Uniform mean heating by alternating the phase of opposite feeds

Student: An electrode of length L is fed at both ends at the same frequency. In phase, the standing wave peaks in the middle. In antiphase, the middle has no voltage at all. How can two uneven patterns give even heating?

Lecturer: Through their squares, if each pattern gets the right share of time. Here are the premises.

1. The electrode and its grounded counterpart form a uniform line along x, from x = −L/2 to x = L/2. Nothing varies across the width.
2. The line has inductance Λ and capacitance Γ per unit length. Both are real, constant and equal in the two feed states.
3. Each feed holds its end at voltage amplitude V₀, whatever the load.
4. The heating per unit length is g⟨V²⟩, with g uniform and the same in both states. The angle brackets denote an average over one rf period. The absorbed power is left out of the line equations.
5. The phase alternates with period T. The feeds are in phase for a fraction f of it and in antiphase for 1 − f. Each dwell counts as a steady rf state, so switching transients are left out.

Student: Premise 4 looks like cheating. A lossless line heats nothing.

Lecturer: It is the lowest order in the loss. The voltage profile is found with g = 0, and the heating is then computed from that profile. The result holds at that order.

Student: Fine. Where does the profile come from?

Lecturer: Write the voltage as Re[V(x) exp(iωt)] and the current likewise with I(x). The line equations are

dV/dx = −iωΛ I,  dI/dx = −iωΓ V.

Differentiate the first and insert the second:

d²V/dx² = −ω²ΛΓ V = −k²V,  with k = ω√(ΛΓ).

The general solution is V = a cos(kx) + b sin(kx). Abbreviate C = cos(kL/2) and S = sin(kL/2).

In phase, V(L/2) = V(−L/2) = V₀. Adding the two end conditions gives aC = V₀, and subtracting them gives bS = 0. In antiphase, V(L/2) = V₀ and V(−L/2) = −V₀, which gives aC = 0 and bS = V₀. If neither C nor S is zero, the profiles are

in phase:  V = V₀ cos(kx)/C
antiphase: V = V₀ sin(kx)/S

Student: And if C or S is zero?

Lecturer: Then one of the two states has no finite solution with the prescribed end voltages. So we require that kL is not a whole multiple of π.

Student: Now the heating. I would average the two voltages.

Lecturer: Heating follows the square, so square first. Both profiles are real, and the rf average of cos²(ωt) is 1/2, so ⟨V²⟩ = V(x)²/2. Divide by the end value V₀²/2 to get a relative heating:

A(x) = cos²(kx)/C²  in phase,
B(x) = sin²(kx)/S²  in antiphase.

The two states occupy separate times, so no product of the two voltages appears. The mean over one switching period is

M(x) = f A(x) + (1 − f) B(x).

Student: By symmetry I would give each state half the time.

Lecturer: Test that. With f = 1/2, the ends have M = 1, because A = B = 1 there. The centre has M = 1/(2C²). These agree only if C² = 1/2, so equal times fail for any other value of C².

To find the right share, set P = f/C² and Q = (1 − f)/S². With the double-angle formulas,

M(x) = P cos²(kx) + Q sin²(kx) = (P + Q)/2 + [(P − Q)/2] cos(2kx).

Since k > 0, cos(2kx) varies along the electrode. M is therefore uniform if and only if P = Q:

f S² = (1 − f) C²
f (S² + C²) = C²
f = C² = cos²(kL/2).

The antiphase share is 1 − f = sin²(kL/2). Both shares lie between 0 and 1, so they are possible fractions of time.

Student: Uniform at what level?

Lecturer: With this f, P = Q = 1, so M(x) = cos²(kx) + sin²(kx) = 1. The mean of V² is V₀²/2 at every point, the same as at the feeds.

Student: But the plasma does not see your average. At any instant it sees a hump or a hole.

Lecturer: Then the plasma needs a response time. Take a linear model: y(x,t) is the relative plasma density, and it relaxes towards the instantaneous relative heating q with time constant τ,

τ dy/dt = q − y,

where q is A in phase and B in antiphase. Transport along x is left out. Once y repeats with period T, integrate over one period. The left side vanishes, so the mean of y equals the mean of q, which is 1 everywhere.

Student: You never used fast switching there. Slow switching would do equally well!

Lecturer: For the mean in this linear model, yes. Speed controls the swing about the mean. Let y₁ be the value at the start of the in-phase dwell and y₂ the value at its end. Define

α = fT/τ,  β = (1 − f)T/τ,  u = 1 − exp(−α),  v = 1 − exp(−β).

Exponential relaxation in the two dwells gives, for the change R = y₂ − y₁,

R = u(A − y₁),  R = v(y₂ − B).

Divide the first by u and the second by v, then add:

R/u + R/v = A − B + R,  so  R = (A − B)/(1/u + 1/v − 1).

Within each dwell y moves monotonically, so |R| is the full swing. If T/τ grows without limit at fixed f, u and v tend to 1 and R tends to A − B. The density then follows the hump and the hole completely.

Student: And for fast switching?

Lecturer: Use the identity 1/u = 1/2 + (1/2) coth(α/2). For z > 0, tanh z has slope below 1 and starts from zero, so tanh z < z and coth z > 1/z. Hence 1/u > 1/2 + 1/α, and likewise 1/v > 1/2 + 1/β. The denominator of R exceeds 1/α + 1/β, so

|R| ≤ |A − B| αβ/(α + β) = |A − B| f(1 − f) T/τ.

Now insert f = C² and 1 − f = S²:

f(1 − f)(A − B) = S² cos²(kx) − C² sin²(kx) = S² − sin²(kx).

The bound becomes

|R| ≤ (T/τ) |sin²(kL/2) − sin²(kx)|.

Both squares lie between 0 and 1, so the swing is at most T/τ anywhere. Since the mean of y is 1, y itself stays within |R| of 1.

Student: Why should I care about the swing if the mean is right?

Lecturer: Because of premise 2. If Λ or Γ depends on the density, a swinging density gives the two states different line constants, and one common k no longer describes both. As T/τ tends to zero, y tends to 1 at all places and times, and the premise is consistent with the result.

Student: And the film?

Lecturer: Suppose the growth rate is proportional to y. Each whole switching period then adds the same thickness at every x, because the period mean of y is uniform. Whole periods are enough for an even film, and T much shorter than τ is enough to keep the density swing small.

Student: Put numbers on it. A nitride deposition electrode, SiH₄/NH₃, 1 m long, at 54.24 MHz.

Lecturer: The gas mixture enters through two assumed parameters of a model reactor. The first is a slowing factor of 1.5, by which the wave on the line is slower than light in vacuum. The second is a density relaxation time τ = 1 ms. We also choose an assumed switching period T = 0.05 ms.

The wavenumber is k = 2π × frequency × slowing factor / (speed of light) = 1.71 m⁻¹, so kL/2 = 0.853 rad. The shares are

in phase:  f = cos²(kL/2) = 0.433, or 0.0217 ms per period
antiphase: 1 − f = 0.567, or 0.0283 ms per period

The in-phase dwell spans about 1170 rf cycles.

Student: Show me a point that is neither the centre nor an end.

Lecturer: Here is the relative heating at three places:

centre, x = 0:  A = 2.31, B = 0, mean 1
halfway, x = L/4:  A = 1.91, B = 0.302, mean 1
end, x = L/2:  A = 1, B = 1, mean 1

With the feeds left in phase, the centre would be heated 2.31 times as strongly as the ends. With alternation the means are equal.

The relative heating is plotted from the centre to one end of the electrode, for a length of 1 m, a frequency of 54.24 MHz and a slowing factor of 1.5; the other half is its mirror image. In phase it falls towards the end, and in antiphase it rises from zero. Equal times leave the mean M somewhat too high at the centre, while the share f = C² makes it flat.

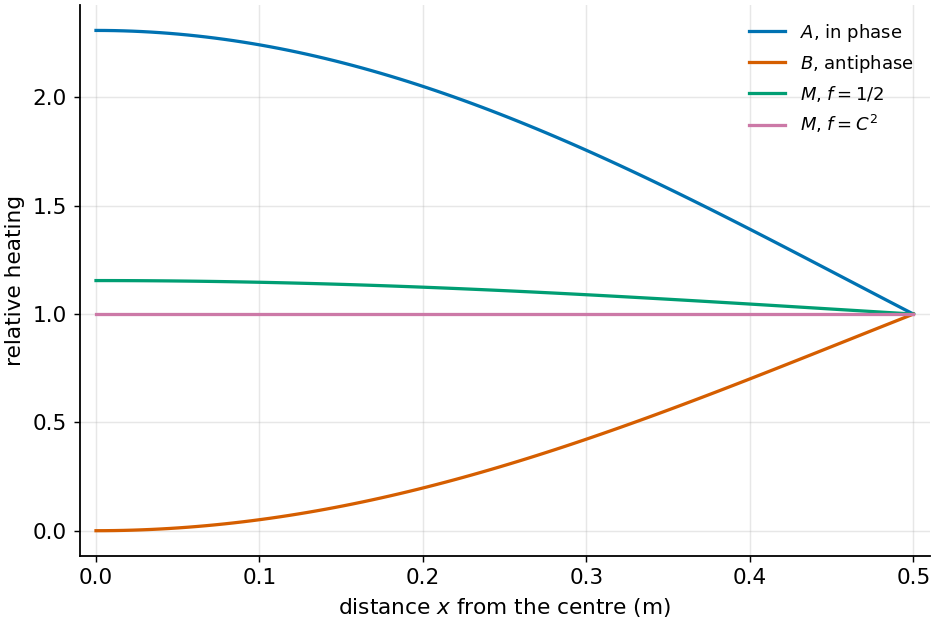

Student: And the swing?

Lecturer: Here kL is below π, so sin²(kx) rises steadily from the centre to each end, and the bound is largest at the centre. There it is (T/τ) sin²(kL/2) = 0.0283, relative to a mean density of 1. In this model reactor, in-phase feeding for a fraction 0.433 of the time and antiphase feeding for the rest makes the mean heating uniform along the whole electrode.